# Resistivity saturation and the reduced phonon slope in a TaSi₂-type film

## Statement

Let the resistivity $\rho$ of a film be that of two branches in parallel,

$$\frac1\rho=\frac1{\rho_i}+\frac1{\rho_s},\qquad \rho_i(T)=\rho_0+\rho_{ph}(T).$$

Here $\rho_0$ is the defect part of the ideal branch, $\rho_{ph}$ its Bloch–Grüneisen part and $\rho_s$ the saturation resistivity. Both $\rho_0$ and $\rho_s$ are positive and independent of temperature, and defects change $\rho_0$ alone. Then

$$\frac{d\rho}{dT}=\left(1-\frac{\rho}{\rho_s}\right)^2\frac{d\rho_{ph}}{dT}.$$

Added defects raise $\rho$ and so lower the slope $d\rho/dT$. Matthiessen's rule, by which defects shift $\rho(T)$ by a constant, is broken.

The phonon part is taken in its fifth-power form, with constant $A$ and $\Theta$ and with $u=\Theta/T$:

$$\rho_{ph}=A\,u^{-5}\int_0^{u}\frac{x^5\,dx}{4\sinh^2(x/2)}.$$

## Proof

Solving for the resistivity gives $\rho=\rho_i\rho_s/(\rho_i+\rho_s)$. Hence

$$\frac{d\rho}{d\rho_i}=\frac{\rho_s^2}{(\rho_i+\rho_s)^2},\qquad 1-\frac{\rho}{\rho_s}=\frac{\rho_s}{\rho_i+\rho_s}.$$

The first expression is the square of the second. Since $\rho_0$ is constant, $d\rho_i/dT=d\rho_{ph}/dT$, and the chain rule gives the stated slope.

The phonon slope is positive. The substitution $x=uy$ turns the phonon part into

$$\rho_{ph}=A\int_0^1\frac{u\,y^5\,dy}{4\sinh^2(uy/2)}.$$

With $z=uy/2$, the function $\sinh^2 z/z$ rises with $z$, so the integrand falls as $u$ grows. Heating lowers $u$ and therefore raises $\rho_{ph}$.

Differentiating the slope with respect to $\rho_0$ gives

$$\frac{\partial^2\rho}{\partial\rho_0\,\partial T}=-\frac{2}{\rho_s}\left(1-\frac{\rho}{\rho_s}\right)^3\frac{d\rho_{ph}}{dT}<0.$$

Matthiessen's rule requires this mixed derivative to vanish. ∎

## Question

A model film of the TaSi₂ kind has the assumed parameters $\rho_0=$ 100 µΩ cm, $\rho_s=$ 300 µΩ cm, $A=$ 200 µΩ cm and $\Theta=$ 400 K. At 300 K its phonon part is 34.0 µΩ cm, which is smaller than $\rho_0$. How does $d\rho/dT$ respond to each of these changes, made one at a time?

1. Defects add 50 µΩ cm to $\rho_0$.
2. The saturation resistivity $\rho_s$ is multiplied by 1.2.
3. The phonon strength $A$ is multiplied by 1.2.
4. The film is heated from 300 K to 600 K.

## Prediction by reasoning

Write the slope as

$$\rho'=\frac{\rho_s^2}{(\rho_0+\rho_{ph}+\rho_s)^2}\,\rho_{ph}',$$

where the prime denotes $d/dT$. Logarithmic derivatives at fixed temperature give the first three responses.

**More defects: the slope falls.** The phonon slope is unchanged, but a larger share of the current passes through the saturation branch:

$$\frac{\partial\ln\rho'}{\partial\rho_0}=-\frac{2}{\rho_i+\rho_s}.$$

**Higher saturation resistivity: the slope rises.** Less current passes through the temperature-independent branch:

$$\frac{\partial\ln\rho'}{\partial\ln\rho_s}=\frac{2\rho_i}{\rho_i+\rho_s}=\frac{2\rho}{\rho_s}.$$

**Stronger phonon scattering: the slope rises, but less than in proportion.** Both $\rho_{ph}$ and $\rho_{ph}'$ scale with $A$. The second raises the slope, while the first lowers the saturation factor:

$$\frac{\partial\ln\rho'}{\partial\ln A}=1-\frac{2\rho_{ph}}{\rho_i+\rho_s}.$$

This is positive when $\rho_{ph}<\rho_0+\rho_s$. The condition holds here because $\rho_{ph}<\rho_0$.

**Heating: the slope falls.** The larger $\rho_{ph}$ lowers the saturation factor. For small $u$, the expansion $1/[4\sinh^2(x/2)]=1/x^2-1/12+\dots$ gives

$$\rho_{ph}=A\left(\frac{T}{4\Theta}-\frac{\Theta}{72\,T}+\dots\right),\qquad \rho_{ph}'=\frac{A}{\Theta}\left(\frac14+\frac{\Theta^2}{72\,T^2}+\dots\right).$$

To this order the phonon slope also falls on heating, so the two effects have the same sign. A first estimate of the size keeps the linear term $AT/(4\Theta)$ alone, which leaves the phonon slope constant.

## Calculation

Differentiating the Bloch–Grüneisen integral, including its upper limit, gives

$$\rho_{ph}'=\frac1T\left[5\rho_{ph}-\frac{A\,u}{4\sinh^2(u/2)}\right].$$

At the starting point this is 135 nΩ cm/K. The saturation factor $(1-\rho/\rho_s)^2$ is 0.478, so the film's slope is 64.5 nΩ cm/K.

In the table, the estimates for changes 1 to 3 multiply the logarithmic derivative by the change in $\rho_0$ or by the fractional change in $\rho_s$ or $A$. The calculated values use the full slope formula before and after each change.

| Change | Predicted sign | Estimated change in slope (%) | Calculated change (%) | New slope (nΩ cm/K) |
|---|---|---:|---:|---:|
| 1. More defects | − | -23.0 | -19.6 | 51.9 |
| 2. Higher $\rho_s$ | + | 12.4 | 11.1 | 71.7 |
| 3. Larger $A$ | + | 16.9 | 16.3 | 75.1 |
| 4. Heating | − | -15.2 | -20.3 | 51.4 |

All four signs agree with the reasoning. For defects, the estimate overstates the fall because $(1+z)^{-2}>1-2z$ for $z>0$, with $z$ the added defect resistivity divided by $\rho_i+\rho_s$. For heating, the estimate understates the fall: the phonon slope itself changes by -5.3 %, which the linear term omits.

## What defects do to the temperature coefficient

The relative temperature coefficient is $\alpha=\rho'/\rho$. From the slope and the parallel law,

$$\alpha=\frac{\rho_s}{\rho_i+\rho_s}\,\frac{\rho_{ph}'}{\rho_i}.$$

Change 1 alters $\alpha$ by -34.7 %. With Matthiessen's rule, $\alpha=\rho_{ph}'/\rho_i$, and the same defects alter it by -27.2 %. A fall in $\alpha$ therefore does not by itself show that the rule is broken. A fall in the absolute slope $\rho'$ does, because the rule leaves that slope unchanged.

Does the fall in the absolute slope persist when the temperature is varied? The plot shows $\rho'$ against $T$ for $\rho_0=$ 100 µΩ cm and, with the defects of change 1, 150 µΩ cm, together with the slope $\rho_{ph}'$ that Matthiessen's rule gives for either film; $\rho_s=$ 300 µΩ cm, $A=$ 200 µΩ cm and $\Theta=$ 400 K are held fixed. The film with more defects has the lower slope at every temperature shown, and both films lie below the curve of the rule.

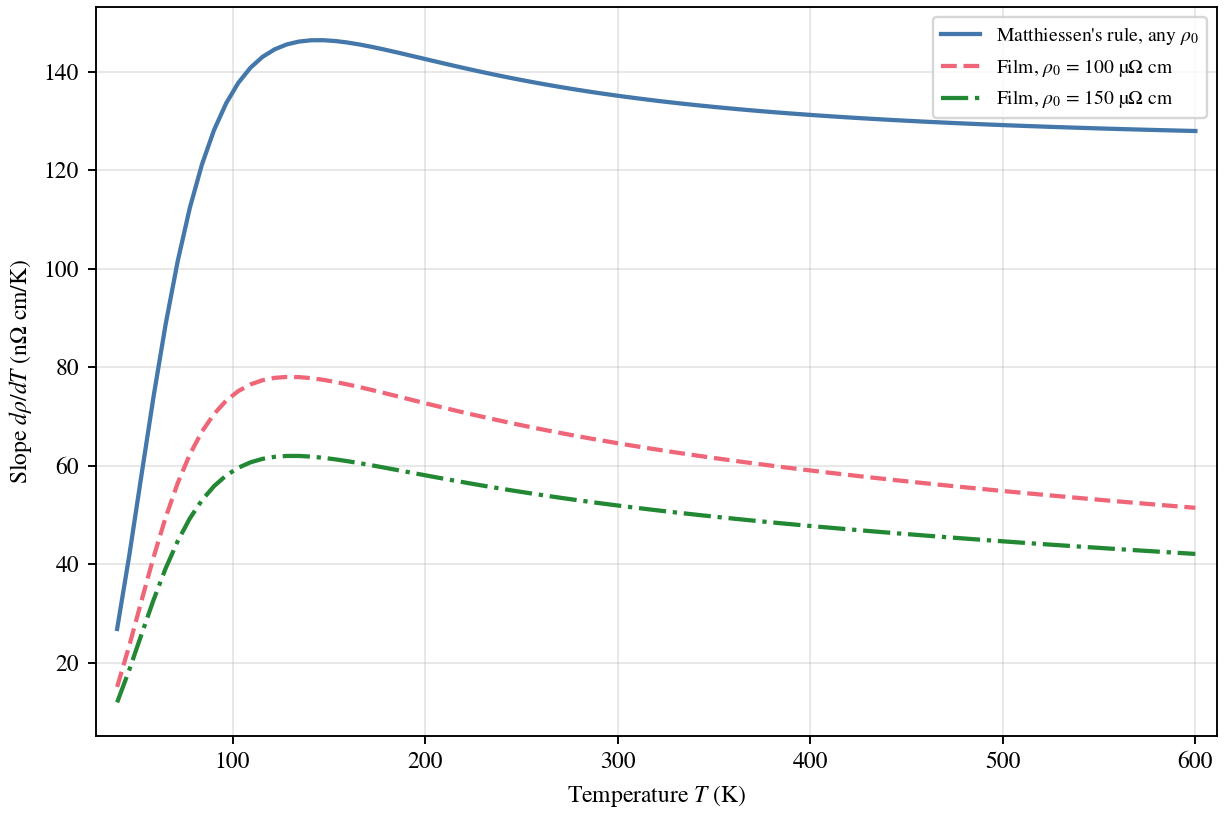

The defect contribution to the film resistivity shows the same breach. Adding $\delta$ to $\rho_0$ raises $\rho$ by

$$\Delta\rho=\frac{\rho_s^2\,\delta}{(\rho_i+\rho_s)(\rho_i+\delta+\rho_s)}.$$

This is less than $\delta$ and falls as $\rho_i$ rises with temperature. For the defects of change 1, $\Delta\rho$ is 21.4 µΩ cm at 300 K and 18.2 µΩ cm at 600 K. Matthiessen's rule would give 50 µΩ cm at both temperatures.